# Delay bounds for an RC tree: comments in the margin

**The statement.** A unit step at $t=0$ drives an RC tree. Let $R_{kj}$ be the resistance shared by the paths from the source to nodes $k$ and $j$, so that $R_{kk}$ is the whole path resistance to $k$. For an output node $e$ define

$$T_P=\sum_k R_{kk}C_k,\qquad T_D=\sum_k R_{ke}C_k,\qquad T_R=\frac{1}{R_{ee}}\sum_k R_{ke}^2C_k .$$

If $v_e(t)=v$ with $0\le v<1$, then

$$T_D-T_P(1-v)\;\le\; t\;\le\;\frac{T_D}{1-v}-T_R .$$

**On the premises.** The source is an ideal voltage step. The resistors are linear and positive, and they form a tree rooted at the source. Each node other than the source has a positive, constant capacitance $C_k$ to ground, and no capacitor connects two nodes. All capacitors start uncharged. A gate modelled as a step source behind a linear resistor fits these premises: its resistor is the first branch of the tree. Voltages are in units of the step height.

## Comment 1. Where the shared resistance comes from

Write $f_k=1-v_k$ for the voltage still missing at node $k$. The capacitor at $j$ draws the current $C_j\dot v_j$, which flows from the source along the path to $j$. By Kirchhoff's current law, each branch carries the sum of the capacitor currents downstream of it. Adding the voltage drops along the path to $k$, the current $C_j\dot v_j$ contributes through the branches that both paths share. Hence

$$f_k=\sum_j R_{kj}\,C_j\dot v_j. \tag{1}$$

## Comment 2. Why no node voltage ever falls

The proof needs $\dot v_k\ge 0$ at every node, which is a property to be shown.

Kirchhoff's current law at node $k$ reads

$$C_k\dot v_k=\sum_{l}\frac{f_k-f_l}{r_{kl}},$$

where $l$ runs over the neighbours of $k$, $r_{kl}$ is the connecting resistor, and $f=0$ at the source. In matrix form this is $C\dot v=Gf$, with $C$ the diagonal matrix of capacitances. The matrix $G$ is symmetric, and its off-diagonal entries are $-1/r_{kl}$ or zero. Since $\dot f=-\dot v$,

$$\dot f=-C^{-1}Gf,\qquad f(0)=\mathbf 1,$$

where $\mathbf 1$ is the vector of ones. Differentiating $\dot v=C^{-1}Gf$ shows that $\dot v$ obeys the same linear equation, so

$$\dot v(t)=e^{Mt}\,\dot v(0),\qquad M=-C^{-1}G,\qquad \dot v(0)=C^{-1}G\mathbf 1 .$$

Two facts finish the argument.

- The entries of $G\mathbf 1$ are the conductances from each node directly to the source. They are positive or zero, so $\dot v(0)\ge0$.
- The off-diagonal entries of $M$ are non-negative. For a large enough number $s$, all entries of $M+sI$ are non-negative. Then $e^{Mt}=e^{-st}e^{(M+sI)t}$ has non-negative entries, because the power series of the second factor has non-negative terms.

Therefore $\dot v_k(t)\ge0$ for all $k$ and all $t\ge0$.

## Comment 3. Why the missing voltage can be integrated to infinity

The quadratic form $f^{\mathsf T}Gf$ equals the sum of (voltage drop)$^2/r$ over all branches. It vanishes only if every drop is zero, and then $f=0$ everywhere, since each node is connected to the source. So $G$ is positive definite. The matrix $C^{-1}G$ is similar to $C^{-1/2}GC^{-1/2}$, which is also positive definite, so all its eigenvalues are positive. Each $f_k$ thus decays exponentially to zero and its integral converges.

With Comment 2, $f_k$ starts at 1, never rises and tends to 0, so $0\le f_k\le1$. By continuity, $v_e$ takes every value $v$ in $0\le v<1$.

## Comment 4. The exact area relation

Put $k=e$ in (1) and integrate from 0 to $t$. With $v_k(0)=0$ and $R_{ek}=R_{ke}$,

$$\int_0^t f_e\,dt'=\sum_k R_{ke}C_k\,v_k(t)=T_D-g(t),\qquad g(t)=\sum_k R_{ke}C_k\,f_k(t). \tag{2}$$

As $t\to\infty$, $g\to0$, so $T_D$ is the total area under $f_e$. 

## Comment 5. The inequality that uses the tree

**Claim.** For any nodes $k$, $j$, $e$,

$$R_{kk}R_{je}\ge R_{ke}R_{kj}. \tag{3}$$

The part that path $k$ shares with path $e$ and the part it shares with path $j$ both begin at the source and lie on path $k$. One of them therefore contains the other. The shorter part lies on path $e$ and on path $j$, so

$$R_{je}\ge\min(R_{ke},R_{kj}).$$

Both parts lie on path $k$, so $R_{kk}\ge\max(R_{ke},R_{kj})$. Multiplying these two inequalities between non-negative numbers gives (3), because the product of the minimum and the maximum is $R_{ke}R_{kj}$.

Now multiply (3) by $C_j\dot v_j$, which is non-negative by Comment 2, and sum over $j$. Equation (1) turns the sums into missing voltages:

$$R_{kk}f_e\ge R_{ke}f_k. \tag{4}$$

Exchanging the roles of $k$ and $e$ gives

$$R_{ee}f_k\ge R_{ke}f_e. \tag{5}$$

## Comment 6. Trapping $g$ between two multiples of $f_e$

Multiply (4) by $C_k$ and sum over $k$: this gives $g\le T_Pf_e$. Multiply (5) by $R_{ke}C_k/R_{ee}$ and sum over $k$: this gives $g\ge T_Rf_e$. Together,

$$T_R\,f_e(t)\le g(t)\le T_P\,f_e(t). \tag{6}$$

At $t=0$, where every $f_k=1$, this reads $T_R\le T_D\le T_P$.

## Comment 7. Two estimates of one area

Let $t$ be a time at which $v_e(t)=v$, so $f_e(t)=1-v>0$.

**Lower bound.** Since $f_e\le1$, the area in (2) is at most $t$. With the right half of (6),

$$t\ge T_D-g(t)\ge T_D-T_P(1-v).$$

**Upper bound.** Since $f_e$ never rises, the area up to $t$ is at least $t\,f_e(t)$. With the left half of (6),

$$t(1-v)\le T_D-g(t)\le T_D-T_R(1-v).$$

Division by $1-v$ gives $t\le T_D/(1-v)-T_R$, which completes the proof.

**What was given away.** Keeping the discarded terms turns both bounds into equalities:

$$t-\bigl[T_D-T_Pf_e(t)\bigr]=\int_0^t\bigl(1-f_e\bigr)dt'+\bigl[T_Pf_e(t)-g(t)\bigr],$$

$$\frac{T_D}{f_e(t)}-T_R-t=\frac{1}{f_e(t)}\left\{\int_0^t\bigl[f_e(t')-f_e(t)\bigr]dt'+g(t)-T_Rf_e(t)\right\}.$$

Every integral and every bracketed difference on the right is non-negative. If $v<1-T_D/T_P$, the lower bound is negative and says less than $t\ge0$.

## Comment 8. The uniform ladder

Split a wire of total resistance $R_w$ and total capacitance $C_w$ into $n$ equal sections. Each has a series resistor $r=R_w/n$ followed by a capacitor $c=C_w/n$ to ground. The ideal step drives the first resistor, and the output is the last node, $e=n$. The path to node $k$ lies wholly on the path to the output, so $R_{ke}=R_{kk}=kr$. Therefore

$$T_P=T_D=rc\sum_{k=1}^n k=\frac{n+1}{2n}R_wC_w,$$

$$T_R=\frac{rc}{n}\sum_{k=1}^n k^2=\frac{(n+1)(2n+1)}{6n^2}R_wC_w .$$

The crossing time of the same ladder can be found from its modes. The node equations are

$$rc\,\dot f_k=f_{k-1}-2f_k+f_{k+1},\qquad f_0=0,\quad f_{n+1}=f_n,$$

where the last condition states that no current leaves the far end. The trial mode $\sin k\theta$ satisfies the condition at $k=0$. The condition at the far end holds for

$$\theta_m=\frac{(2m-1)\pi}{2n+1},\qquad m=1,\dots,n,$$

and the mode decays at the rate $\lambda_m/(rc)$ with $\lambda_m=2-2\cos\theta_m$. These $n$ rates are distinct and the ladder matrix is symmetric, so the modes are orthogonal.

The starting vector $\mathbf 1$ fixes their weights. The squared norm is $\sum_k\sin^2k\theta_m=(2n+1)/4$, because $\sin\bigl((2n+1)\theta_m\bigr)=0$. The ladder matrix, with 2 on the diagonal except for a final 1 and with $-1$ beside it, maps $\mathbf 1$ to the vector $(1,0,\dots,0)$. Taking its product with the mode gives $\lambda_m\sum_k\sin k\theta_m=\sin\theta_m$, so $\sum_k\sin k\theta_m=\tfrac12\cot(\theta_m/2)$. Hence

$$f_k(t)=\frac{2}{2n+1}\sum_{m=1}^n\cot\frac{\theta_m}{2}\,\sin(k\theta_m)\,e^{-\lambda_mt/(rc)} .$$

## Comment 9. Ten sections in numbers

Take $n=$ 10, an assumed total resistance $R_w=$ 1000 Ω and an assumed total capacitance $C_w=$ 0.2 pF. The threshold is $v=$ 0.5. The formulas of Comment 8 give:

| Quantity | Value |
|---|---|
| $T_P=T_D$ | 110 ps |
| $T_R$ | 77 ps |
| Lower bound $T_D-T_P(1-v)$ | 55 ps |
| Upper bound $T_D/(1-v)-T_R$ | 143 ps |
| Crossing time from the mode sum | 83.2 ps |

The crossing time of the model ladder lies between its two bounds.

The crossing time from the mode sum is compared with its lower and upper bounds as the threshold $v$ varies, with $n=$ 10, $R_w=$ 1000 Ω and $C_w=$ 0.2 pF held fixed. It stays between the bounds over the whole plotted range. Towards high thresholds the upper bound climbs steeply away from it, while the lower bound rises only in proportion to $v$.

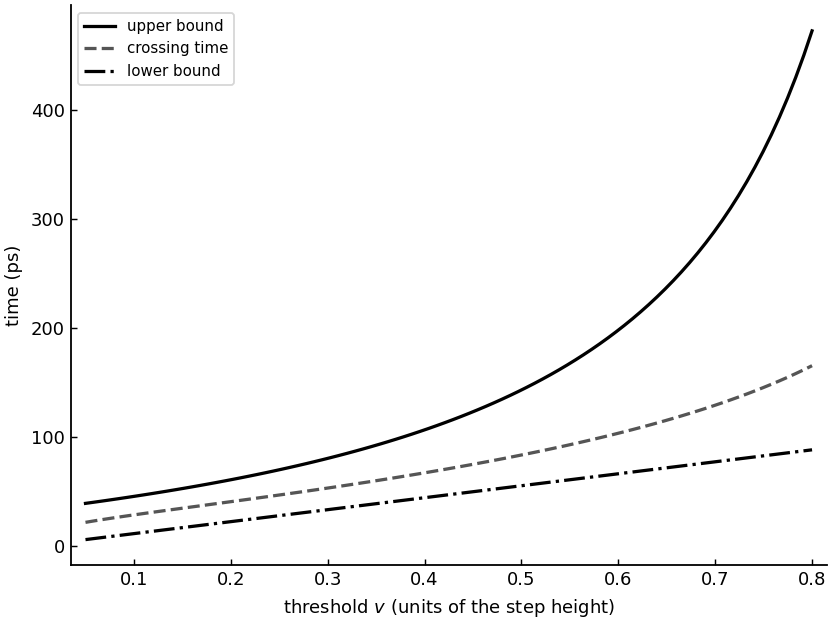

